# Match the lead matrix to the energy window

A strip two sites wide is modelled with nearest-neighbour hopping $-t$ ($t>0$), both along the strip and between its rows. Its middle, four slices with uneven site energies, is threaded by magnetic flux; the two identical leads have site energy zero and no flux. In the transmission formula

$$T=\mathrm{Tr}\,[\Gamma G\,\Gamma G^\dagger],$$

$G$ carries the electron from the first slice to the last, and the $2\times2$ matrix $\Gamma$ describes how the two rows are coupled to the propagating waves of a lead.

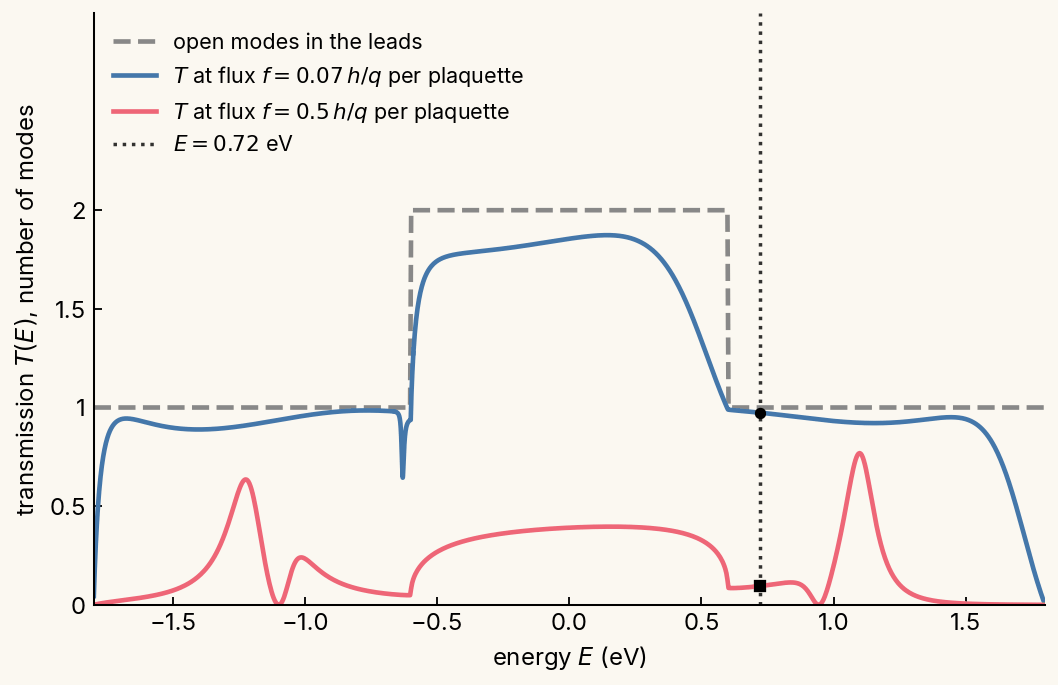

The steps of the dashed line divide the energy axis into three windows: left, middle and right. Each has its own form of $\Gamma$, with $a>0$:

$$P=\begin{pmatrix}a&-a\\-a&a\end{pmatrix},\quad
Q=\begin{pmatrix}a&b\\b&a\end{pmatrix}\ (|b|<a),\quad
R=\begin{pmatrix}a&a\\a&a\end{pmatrix}$$

**Task.** Assign $P$, $Q$ and $R$ to the windows. Then find $a$ at the dotted line.

## Line of reasoning

**Count.** Each open mode gives $\Gamma$ one non-zero eigenvalue. $Q$ has two, $a+b$ and $a-b$; $P$ and $R$ have one each, $2a$. The height of the dashed line therefore places $Q$ at once.

**Parity.** The dashed line is mirror-symmetric, so its height cannot separate $P$ from $R$. The sign of the hopping can. With $-t$ between the rows, the in-phase combination $(1,1)$ lies at $-t$ and the out-of-phase combination $(1,-1)$ at $+t$. Motion along the lead broadens each into a band reaching $2t$ to either side. The lowest energies thus belong to the in-phase mode alone, the highest to the out-of-phase mode alone.

From left to right, the order is **$R$, $Q$, $P$**.

**Size.** The in-phase band ends at $+t$ and the out-of-phase band begins at $-t$, so the two steps are $2t$ apart. Read $t$ from that distance. At the dotted line only the out-of-phase mode is open, and its eigenvalue is

$$2a=\sqrt{4t^2-(E-t)^2}.$$

With your $t$ and $E=0.72$ eV, this gives $a\approx0.597$ eV.

## What the matrix leaves to $G$

The circle and the square on the dotted line share the same $\Gamma$, because the flux never enters the leads. Their whole difference in height comes from $G$.

Now follow the salmon curve from the square towards its tall peak. On the way it touches zero, although the dashed line shows a mode still open. $\Gamma$ is still of form $P$ there, with $a$ far from zero. What vanishes is the element of $G$ that links the out-of-phase wave in one lead to the out-of-phase wave in the other: the lead offers a path, and the device reflects everything sent along it.

Cost: the calculation behind this needed under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
